\section{Spinor occupation matrices and the enhanced spin--orbit splitting}

\subsection{Functional and potential}

Let $|a\rangle$, with $a=(m,\sigma)$, be the orthonormal spin-orbitals of a correlated shell on one site, and let $\psi_\nu$ be two-component Kohn--Sham spinors with fillings $0\le f_\nu\le1$. The occupation matrix of the shell is the on-site block of the density matrix $\rho=\sum_\nu f_\nu|\psi_\nu\rangle\langle\psi_\nu|$,
\begin{equation}
n_{ab}=\sum_\nu f_\nu\,\langle a|\psi_\nu\rangle\langle\psi_\nu|b\rangle .
\label{eq:occ}
\end{equation}
It is Hermitian, its eigenvalues lie between 0 and 1, and it includes the elements between opposite spins. We take the energy to be
\begin{equation}
E=\mathrm{Tr}\,[h_0\rho]+\sum_i E_U[n^{(i)}],\qquad
E_U[n]=\frac{U_{\mathrm{eff}}}{2}\,\mathrm{Tr}\,[n-n^2],
\label{eq:functional}
\end{equation}
where $i$ labels the sites, $U_{\mathrm{eff}}\ge0$, and the trace in $E_U$ runs over orbital and spin indices together. The operator $h_0$ stands for the density-functional Hamiltonian, spin--orbit coupling included. We hold it fixed, so that self-consistency enters through the matrices $n^{(i)}$.

A change $\delta n$ alters $E_U$ to first order by $\tfrac12U_{\mathrm{eff}}\mathrm{Tr}\,[\delta n-n\,\delta n-\delta n\,n]$. By the cyclic property of the trace this equals $\mathrm{Tr}\,[V\delta n]$ with
\begin{equation}
V=U_{\mathrm{eff}}\left(\tfrac12-n\right).
\label{eq:potential}
\end{equation}
Here and below a number added to a matrix multiplies the unit matrix. The spinors are eigenstates of $H=h_0+\sum_iV^{(i)}$. The potential has the eigenvectors of $n$: it lowers a filled eigenvector by $U_{\mathrm{eff}}/2$, raises an empty one by the same amount, and leaves a half-filled one in place.

\subsection{The cubic $t_{2g}$ shell}

We restrict the shell to the real orbitals $yz$, $zx$, $xy$, numbered 1, 2, 3, and leave the $e_g$ orbitals out of both $h_0$ and $n$. Angular momenta are measured in units of $\hbar$, and energies from the $t_{2g}$ level without spin--orbit coupling. The on-site part of $h_0$ is $\xi\Lambda$, with $\Lambda=\mathbf L\cdot\mathbf S$ and $\xi>0$.

The operator $L_z=-i(x\partial_y-y\partial_x)$ turns $yz$ into $-i\,zx$ and $zx$ into $i\,yz$. Cyclic permutation gives the other components, and within the shell $(L_k)_{mm'}=i\epsilon_{kmm'}$. These are the matrices of a $p$ shell with reversed sign, so $\mathbf L=-\mathbf l$ with an effective angular momentum $l=1$. Coupling $\mathbf l$ to the spin gives a doublet $j=1/2$, on which $\Lambda=-\mathbf l\cdot\mathbf S=1$, and a quartet $j=3/2$, on which $\Lambda=-\tfrac12$. Without the Hubbard term the doublet therefore lies $3\xi/2$ above the quartet. Since $\Lambda$ has two distinct eigenvalues, the projectors on the multiplets are linear in it:
\begin{equation}
P_{1/2}=\tfrac13(1+2\Lambda),\qquad P_{3/2}=\tfrac23(1-\Lambda).
\label{eq:projectors}
\end{equation}

Suppose that $n$ is invariant under the cubic rotations, applied to orbital and spin together. The doublet and the quartet carry the inequivalent irreducible representations $\Gamma_7$ and $\Gamma_8$ of the cubic double group. By Schur's lemma $n$ is then a constant on each, and Eq.~\eqref{eq:projectors} gives
\begin{equation}
n=n_{1/2}P_{1/2}+n_{3/2}P_{3/2}
=\bar n-\tfrac23\,(n_{3/2}-n_{1/2})\,\Lambda .
\label{eq:cubic}
\end{equation}
We call this the cubic form. The numbers $n_j$ are occupations per spin-orbital, the shell holds $4n_{3/2}+2n_{1/2}$ electrons, and $\bar n=(n_{1/2}+2n_{3/2})/3$ is the mean occupation. Inserting Eq.~\eqref{eq:cubic} in Eq.~\eqref{eq:potential}, we find the on-site Hamiltonian
\begin{equation}
\xi\Lambda+V=U_{\mathrm{eff}}\left(\tfrac12-\bar n\right)+\xi_{\mathrm{eff}}\Lambda ,
\label{eq:onsite}
\end{equation}
with
\begin{equation}
\boxed{\;\xi_{\mathrm{eff}}=\xi+\tfrac23\,U_{\mathrm{eff}}\,(n_{3/2}-n_{1/2})\;}
\label{eq:general}
\end{equation}
The Hubbard term thus shifts the shell as a whole and changes its spin--orbit constant. The doublet--quartet splitting becomes $\Delta=\tfrac32\xi_{\mathrm{eff}}$, and it is enhanced when the quartet has the larger occupation per spin-orbital. Because $\langle\Lambda\rangle=\mathrm{Tr}\,[n\Lambda]=-2(n_{3/2}-n_{1/2})$, the result can also be written $\xi_{\mathrm{eff}}=\xi-\tfrac13U_{\mathrm{eff}}\langle\mathbf L\cdot\mathbf S\rangle$. The occupations in Eq.~\eqref{eq:general} have still to be found self-consistently, which we now do for a model.

\subsection{Two sites with ten electrons}

We take the formal electron count of Sr$_2$RhO$_4$: charges $+2$ on Sr and $-2$ on O leave Rh$^{4+}$ with five $d$ electrons, which we place in the $t_{2g}$ shell. The cubic shell and the hopping introduced below are assumptions of the model.

For a single determinant on an isolated site, $n$ is a projector. In the cubic form each $n_j$ is then 0 or 1, and the electron number $4n_{3/2}+2n_{1/2}$ is even. A determinant of cubic form with five electrons per site therefore needs at least two sites. We join two sites by a hopping $t>0$ that conserves orbital and spin and is the same for all six spin-orbitals. In blocks of size $6\times6$,
\begin{equation}
h_0=\begin{pmatrix}\xi\Lambda&-t\\-t&\xi\Lambda\end{pmatrix},\qquad
H=\begin{pmatrix}\xi\Lambda+V^{(1)}&-t\\-t&\xi\Lambda+V^{(2)}\end{pmatrix}.
\label{eq:dimer}
\end{equation}
Ten electrons occupy these twelve spin-orbitals.

We look for a solution with the same matrix $n$, of cubic form, on both sites. In a basis $|\mu\rangle$ of doublet and quartet states, $H$ separates into six $2\times2$ problems. Their eigenvectors are the bonding and antibonding combinations $(|1,\mu\rangle\pm|2,\mu\rangle)/\sqrt2$, with energies $\varepsilon_j\mp t$, where
\begin{equation}
\varepsilon_{1/2}=\xi+U_{\mathrm{eff}}\left(\tfrac12-n_{1/2}\right),\qquad
\varepsilon_{3/2}=-\tfrac12\xi+U_{\mathrm{eff}}\left(\tfrac12-n_{3/2}\right).
\label{eq:levels}
\end{equation}
Assume for the moment that $\varepsilon_{1/2}>\varepsilon_{3/2}$. The antibonding doublet is then the highest level, and the ten electrons fill all the others. Every filled combination puts weight $\tfrac12$ on each site. A quartet state has both of its combinations filled and a doublet state has one, so
\begin{equation}
n_{3/2}=1,\qquad n_{1/2}=\tfrac12 .
\label{eq:fillings}
\end{equation}
Equation~\eqref{eq:levels} now gives $\varepsilon_{1/2}=\xi$ and $\varepsilon_{3/2}=-\tfrac12(\xi+U_{\mathrm{eff}})$. These satisfy the assumed ordering, and the solution is self-consistent. The bonding levels and the antibonding levels show the same splitting,
\begin{equation}
\Delta=\tfrac32\xi+\tfrac12U_{\mathrm{eff}},\qquad
\xi_{\mathrm{eff}}=\tfrac23\Delta=\xi+\tfrac13U_{\mathrm{eff}} .
\label{eq:dimersplit}
\end{equation}
The whole enhancement comes from the lowering of the filled quartet, since the potential vanishes on the half-filled doublet. The gap between filled and empty levels is the smaller of $\Delta$ and $2t$.

To obtain the energy, note that $h_0$ is traceless and that the two empty states have the eigenvalue $\xi+t$ of $h_0$. Hence $\mathrm{Tr}\,[h_0\rho]=-2(\xi+t)$. Each of the four half-filled site spin-orbitals contributes $U_{\mathrm{eff}}/8$ to the Hubbard term, and
\begin{equation}
E_0=-2\xi-2t+\tfrac12U_{\mathrm{eff}} .
\label{eq:energy}
\end{equation}

\subsection{When the cubic solution is the ground state}

The cubic form was imposed in this solution, so we compare $E_0$ with the energy of an arbitrary ten-electron determinant. Such a determinant is fixed by the rank-two projector on its empty states,
\begin{equation}
Q=1-\rho=\begin{pmatrix}A&B\\B^\dagger&D\end{pmatrix},
\end{equation}
with $n^{(1)}=1-A$ and $n^{(2)}=1-D$. The condition $Q^2=Q$ gives $A-A^2=BB^\dagger$ and $D-D^2=B^\dagger B$. Since $n-n^2$ is unchanged by $n\to1-n$, Eq.~\eqref{eq:functional} becomes
\begin{equation}
E=-\xi\,\mathrm{Tr}\,[\Lambda(A+D)]+2t\,\mathrm{Re}\,\mathrm{Tr}\,B+U_{\mathrm{eff}}\,\mathrm{Tr}\,[BB^\dagger].
\label{eq:holes}
\end{equation}
The matrix $A+D$ is positive semidefinite with trace 2, and the largest eigenvalue of $\Lambda$ is 1, so the first term is at least $-2\xi$. The block $B$ has rank at most two, and we call its two largest singular values $s_1$ and $s_2$. They do not exceed $\tfrac12$, because the eigenvalues of $A-A^2$ do not exceed $\tfrac14$. With $|\mathrm{Tr}\,B|\le s_1+s_2$ we obtain
\begin{equation}
E\ge-2\xi+\sum_{k=1}^{2}\left(U_{\mathrm{eff}}\,s_k^2-2t\,s_k\right),\qquad 0\le s_k\le\tfrac12 .
\label{eq:bound}
\end{equation}

For $U_{\mathrm{eff}}\le2t$ each term of the sum decreases over the whole interval. The right-hand side is then smallest at $s_1=s_2=\tfrac12$, where it equals $E_0$, and no determinant lies below the cubic solution. Fractional fillings cannot lower the energy either: such a $\rho$ is a convex combination of rank-ten projectors, and $E$ is concave in $\rho$.

For $U_{\mathrm{eff}}>2t$ the minimum of the bound moves to $s_k=t/U_{\mathrm{eff}}$. With $|{\pm}\rangle$ denoting two orthonormal doublet states, it is reached by leaving empty the spinors
\begin{equation}
\cos\theta\,|1,+\rangle-\sin\theta\,|2,+\rangle,\qquad
\sin\theta\,|1,-\rangle-\cos\theta\,|2,-\rangle ,
\end{equation}
for which $s_k=\tfrac12\sin2\theta$, and choosing $\sin2\theta=2t/U_{\mathrm{eff}}$. The energy is $-2\xi-2t^2/U_{\mathrm{eff}}$, which lies below $E_0$ by $(U_{\mathrm{eff}}-2t)^2/(2U_{\mathrm{eff}})$. The two doublet states on a site now have the unequal occupations $\sin^2\theta$ and $\cos^2\theta$, so $n$ is not of cubic form. Equation~\eqref{eq:dimersplit} therefore describes the ground state of the model for $\xi>0$ and $0\le U_{\mathrm{eff}}\le2t$.

\subsection{Numbers and comparison with the general result}

We assume the model parameters $\xi=0.15$~eV, $t=0.6$~eV and $U_{\mathrm{eff}}=1.0$~eV, which satisfy $U_{\mathrm{eff}}<2t$. The resulting numbers belong to the model and are not properties of Sr$_2$RhO$_4$. The levels, in eV, are as follows.

\begin{center}
\begin{tabular}{lccrr}
\hline
Level & Degeneracy & Filling & $U_{\mathrm{eff}}=0$ & $U_{\mathrm{eff}}=1.0$ eV\\
\hline
antibonding, $j=1/2$ & 2 & 0 & $0.750$ & $0.750$\\
antibonding, $j=3/2$ & 4 & 1 & $0.525$ & $0.025$\\
bonding, $j=1/2$ & 2 & 1 & $-0.450$ & $-0.450$\\
bonding, $j=3/2$ & 4 & 1 & $-0.675$ & $-1.175$\\
\hline
\end{tabular}
\end{center}

The splitting grows from $0.225$~eV to $\Delta=0.725$~eV, which is also the gap because $\Delta<2t$. Two thirds of the splitting found by diagonalising the $12\times12$ matrix $H$ is $0.483$~eV. The general formula \eqref{eq:general}, with the occupations \eqref{eq:fillings}, gives the same value, $\xi_{\mathrm{eff}}=0.483$~eV, or $3.22$ times the bare constant. The two agree because the hopping conserves orbital and spin and is the same for all six spin-orbitals, so that the on-site splitting of Eq.~\eqref{eq:onsite} passes unchanged into the spectrum.

The model also attains the largest enhancement that Eq.~\eqref{eq:general} allows at this electron count. For any shell of cubic form with $4n_{3/2}+2n_{1/2}=5$,
\begin{equation}
n_{3/2}-n_{1/2}=3n_{3/2}-\tfrac52\le\tfrac12,\qquad
\xi_{\mathrm{eff}}\le\xi+\tfrac13U_{\mathrm{eff}},
\end{equation}
with equality when the quartet is full. In the ground state of the two-site model with $U_{\mathrm{eff}}\le2t$, any $\xi>0$ selects the antibonding doublet as the empty level. The added term $U_{\mathrm{eff}}/3$ is consequently independent of both $\xi$ and $t$ in this range.

\subsection{The matrix elements that carry the enhancement}

In the basis of real orbitals, $\Lambda$ separates into one block on $(yz\uparrow,\,zx\uparrow,\,xy\downarrow)$ and another on the time-reversed states. The solution \eqref{eq:fillings} has $n=\tfrac56-\tfrac13\Lambda$, and in the first block
\begin{equation}
\Lambda=\frac12\begin{pmatrix}0&i&-1\\-i&0&i\\-1&-i&0\end{pmatrix},\qquad
n=\frac16\begin{pmatrix}5&-i&1\\i&5&-i\\1&i&5\end{pmatrix}.
\label{eq:blocks}
\end{equation}
Every diagonal element of $n$ equals $\tfrac56$. A functional built from these diagonal elements alone gives the constant potential $-U_{\mathrm{eff}}/3$, which leaves the spinors unchanged and the splitting at $3\xi/2$. The enhancement is carried by the off-diagonal elements, each of which adds a term of magnitude $U_{\mathrm{eff}}/6$ in phase with the spin--orbit element of magnitude $\xi/2$.

Suppose instead that we keep the full orbital matrix for each spin but discard the elements between opposite spins. This replaces $\Lambda$ by $L_zS_z$ in Eq.~\eqref{eq:cubic}, and the potential evaluated with the occupations \eqref{eq:fillings} becomes $\tfrac13U_{\mathrm{eff}}(L_zS_z-1)$. Cubic symmetry gives $\mathrm{Tr}\,[P_jL_zS_z]=\tfrac13\mathrm{Tr}\,[P_j\Lambda]$. The multiplet centres, defined as $\mathrm{Tr}\,[P_j(\xi\Lambda+V)]/(2j+1)$, are then separated by
\begin{equation}
\Delta_{\mathrm{trunc}}=\tfrac32\xi+\tfrac16U_{\mathrm{eff}}=0.392\ \mathrm{eV}.
\end{equation}
Comparison with Eq.~\eqref{eq:dimersplit} shows that two thirds of the enhancement come from the elements between opposite spins. Moreover, $L_zS_z$ does not commute with $\Lambda$, so the truncated potential mixes doublet and quartet and cannot be absorbed in a spin--orbit constant.

The plot below compares the three splittings, evaluated with the occupations \eqref{eq:fillings} for $\xi=0.15$~eV and $t=0.6$~eV, over the range $0\le U_{\mathrm{eff}}\le2t$ in which the cubic solution is the ground state. All start from the bare value of $0.225$~eV, and the splitting stays there if only the diagonal elements of $n$ are kept. It rises with slope $\tfrac12$ for the full matrix, whereas without the elements between opposite spins the separation of the multiplet centres rises with slope $\tfrac16$.

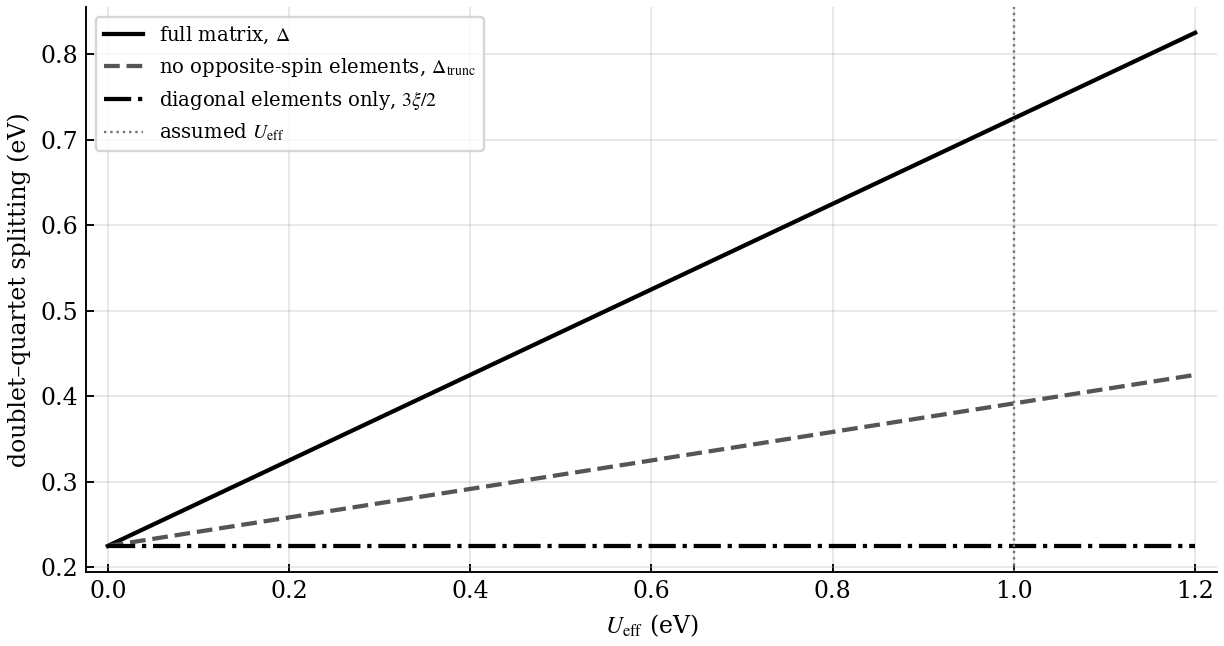

\subsection{Level splitting and total energy}

To relate $\Delta$ to the energy \eqref{eq:functional}, we move a fraction $x$ of an electron from one antibonding quartet state to one antibonding doublet state, keeping the spinors fixed. On each site one eigenvalue of $n$ falls from 1 to $1-x/2$ and another rises from $\tfrac12$ to $(1+x)/2$. The term $\mathrm{Tr}\,[h_0\rho]$ increases by $3\xi x/2$, and adding the Hubbard terms of both sites gives
\begin{equation}
E(x)-E_0=\tfrac32\,\xi\,x+\tfrac12\,U_{\mathrm{eff}}\,x(1-x).
\label{eq:transfer}
\end{equation}
The slope at $x=0$ is $\Delta$, in agreement with Janak's theorem $\partial E/\partial f_\nu=\varepsilon_\nu$, where $\varepsilon_\nu$ is the eigenvalue of $H$ for the spinor $\psi_\nu$. At $x=1$ the matrices $n^{(i)}$ have their original eigenvalues again, and the Hubbard term returns to its initial value. In this model $\xi_{\mathrm{eff}}$ thus fixes the one-electron splitting and the initial cost of the transfer, $0.725$~eV per electron, whereas moving a whole electron at fixed spinors costs the bare splitting of $0.225$~eV.